# Appendix: Departure diameter of a bubble pinned at a cavity mouth

## Statement and conventions

A vapour bubble sits on the circular mouth, of diameter $d_c$, of a cavity etched into a horizontal, upward-facing silicon die. The die is immersed in a cryogenic liquid. The contact line stays on the rim. The liquid and vapour densities $\rho_l>\rho_v$ and the surface tension $\sigma$ are uniform, and growth is quasi-static, so liquid inertia and viscous forces are absent. Height $z$ is measured upwards from the mouth, and $w=g(\rho_l-\rho_v)$ is the buoyancy per unit volume. The result to be shown is

$$D_0=\left[\frac{6\sigma d_c}{g(\rho_l-\rho_v)}\right]^{1/3},\qquad \frac{d_c}{D_0}\to 0 .$$

A model with one mode, the length of a neck, contains this law and its first correction in closed form.

## The one-mode model

The bubble is a spherical head of diameter $D$ resting on a straight vertical neck of length $\ell\ge 0$. The neck has perimeter $\pi d_c$ and cross-section $a$. The head counts with the area and volume of a full sphere. The vapour volume above the mouth,

$$V=\frac{\pi D^3}{6}+a\ell ,$$

is held fixed while $\ell$ varies. The centre of the head lies at $\ell+D/2$ and that of the neck at $\ell/2$. Surface energy plus gravitational energy is therefore

$$E(\ell)=\sigma\left(\pi D^2+\pi d_c\ell\right)-w\left[\frac{\pi D^3}{6}\left(\ell+\frac D2\right)+\frac{a\ell^2}{2}\right].$$

Fixed volume gives $dD/d\ell=-2a/(\pi D^2)$. Differentiation then yields

$$\frac{dE}{d\ell}=\sigma\left(\pi d_c-\frac{4a}{D}\right)-w\left(\frac{\pi D^3}{6}-\frac{2aD}{3}\right).\tag{1}$$

The neck length has dropped out: the force on the mode depends on the current head diameter alone.

## Neck without volume: the law itself

Let the neck keep its perimeter but have no cross-section, $a=0$. The head diameter is then constant, and

$$E(\ell)-E(0)=\left(\pi d_c\sigma-\frac{\pi D^3}{6}w\right)\ell .$$

For $D<D_0$ the energy rises with $\ell$, and the head stays at the mouth. For $D>D_0$ it falls without bound, and the head leaves. The threshold of this model is $D=D_0$ for every $d_c$.

## Circular neck: a cubic equation

A circular neck has $a=\pi d_c^2/4$. Equation (1) factorises:

$$\frac{dE}{d\ell}=\left(1-\frac{d_c}{D}\right)\frac{\pi w}{6}\left[D_0^3-D^2(D+d_c)\right].\tag{2}$$

Let $D_*$ be the positive root of

$$D_*^2(D_*+d_c)=D_0^3 .\tag{3}$$

It is unique because the left side increases with $D_*$. The premise $D_0^3>2d_c^3$ ensures $D_*>d_c$, and the model is used for $D\ge d_c$.

As long as $V<\pi D_*^3/6$, the bracket in (2) is positive and the minimum lies at $\ell=0$. Above this volume the bracket is negative at $\ell=0$. A longer neck reduces $D$ until $D=D_*$, where the bracket changes sign from negative to positive and the energy has its minimum. Further vapour thus lengthens the neck while the head keeps the diameter $D_*$. If the neck is severed at its top, the freed head has diameter $D_*$, whatever the neck length. This is the departure diameter of the model.

With $\varepsilon=d_c/D_0$, Cardano's formula solves (3):

$$\frac{D_*}{D_0}=S+\frac{\varepsilon^2}{9S}-\frac{\varepsilon}{3},\qquad
S=\left[\frac12-\frac{\varepsilon^3}{27}+\sqrt{\frac14-\frac{\varepsilon^3}{27}}\right]^{1/3}.\tag{4}$$

The square root is real because the premise means $\varepsilon^3<1/2$. Expansion gives

$$\frac{D_*}{D_0}=1-\frac{\varepsilon}{3}+\frac{\varepsilon^2}{9}+O(\varepsilon^3).$$

Bounds follow without expansion. Equation (3) gives $D_*<D_0$ at once. Moreover,

$$\left(D_*+\frac{d_c}{3}\right)^3=D_0^3+\frac{D_*d_c^2}{3}+\frac{d_c^3}{27}>D_0^3 ,$$

so that

$$D_0-\frac{d_c}{3}<D_*<D_0 .\tag{5}$$

The departure diameter of the model differs from the law by less than one third of the mouth diameter, and $D_*/D_0\to1$ as $\varepsilon\to0$.

$D_*/D_0$ from (4) is plotted against $\varepsilon$, together with the two bounds in (5); no other parameter enters. For small $\varepsilon$ the model follows the lower bound closely, and for wider mouths it bends away above that line while falling further below the law.

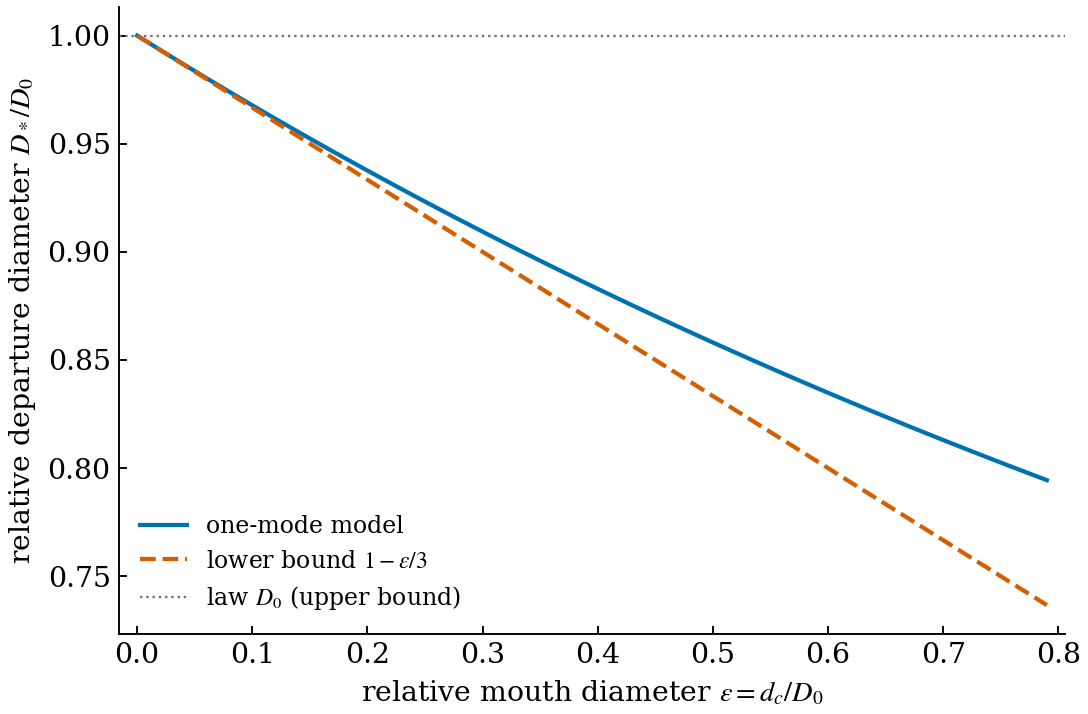

## Numbers for a model cryogenic bath

The bath is a model liquid with assumed surface tension 0.01 N/m, assumed liquid density 800 kg/m³ and assumed vapour density 5 kg/m³. Gravity is set to 9.81 m/s². The die enters through the mouth diameter of its cavity. Three mouths give the following diameters.

| $d_c$ (µm) | $D_0$ (µm) | $D_*$ (µm) | $1-D_*/D_0$ (%) |
|---:|---:|---:|---:|
| 10 | 425.3 | 422.0 | 0.778 |
| 40 | 675.1 | 662.1 | 1.94 |
| 100 | 916.3 | 884.2 | 3.51 |

The relative shift grows with the mouth, since $\varepsilon\propto d_c^{2/3}$ at fixed liquid properties.

## Comparison with the general force balance

Now drop the assumed shape and take any static axisymmetric bubble pinned at the mouth. Let $\phi$ be the angle between the meridian tangent and the horizontal at the rim, and let $\Delta p_b$ be the vapour pressure minus the liquid pressure at $z=0$. Hydrostatics in both fluids makes the pressure jump at height $z$ equal to $\Delta p_b+wz$. Its upward resultant on the interface is, by the divergence theorem,

$$\frac{\pi d_c^2}{4}\Delta p_b+wV .$$

The surface tension at the rim pulls the interface down with the force $\pi d_c\sigma\sin\phi$. Equilibrium requires

$$wV=\pi d_c\sigma\sin\phi-\frac{\pi d_c^2}{4}\Delta p_b .\tag{6}$$

Define the volume-equivalent diameter by $V=\pi D^3/6$. Then

$$D=D_0\left[\sin\phi-\frac{\Delta p_b\,d_c}{4\sigma}\right]^{1/3}.\tag{7}$$

Two conditions turn (7) into the law: the meridian is vertical at the rim at departure, $\sin\phi=1$, and $\Delta p_b d_c/(4\sigma)\to0$. For $\Delta p_b\ge0$, equation (7) also gives $D\le D_0$ for every static shape.

The one-mode model meets (6) at its threshold. Its neck is vertical, so $\sin\phi=1$. The pressure difference at the mouth is the derivative of the head energy with respect to the head volume $V_h=\pi D^3/6$ at $\ell=0$:

$$\Delta p_b=\frac{d}{dV_h}\left(\sigma\pi D^2-\frac{wV_hD}{2}\right)=\frac{4\sigma}{D}-\frac{2wD}{3}.$$

Inserting this into (6) gives

$$wV_h\left(1-\frac{d_c^2}{D^2}\right)=\pi d_c\sigma\left(1-\frac{d_c}{D}\right),$$

which is (3) after division by $1-d_c/D$. The correction in the model is thus the pressure term of the general balance, evaluated for a spherical head.

For the mouth of 100 µm, buoyancy takes up a fraction 0.898 of the rim force $\pi d_c\sigma$ and the pressure term a fraction 0.102. The two fractions add up to one, as (6) demands. As $d_c/D_0\to0$, the pressure fraction tends to zero, buoyancy balances the whole rim force, and the departure diameter becomes

$$D=\left[\frac{6\sigma d_c}{g(\rho_l-\rho_v)}\right]^{1/3}.$$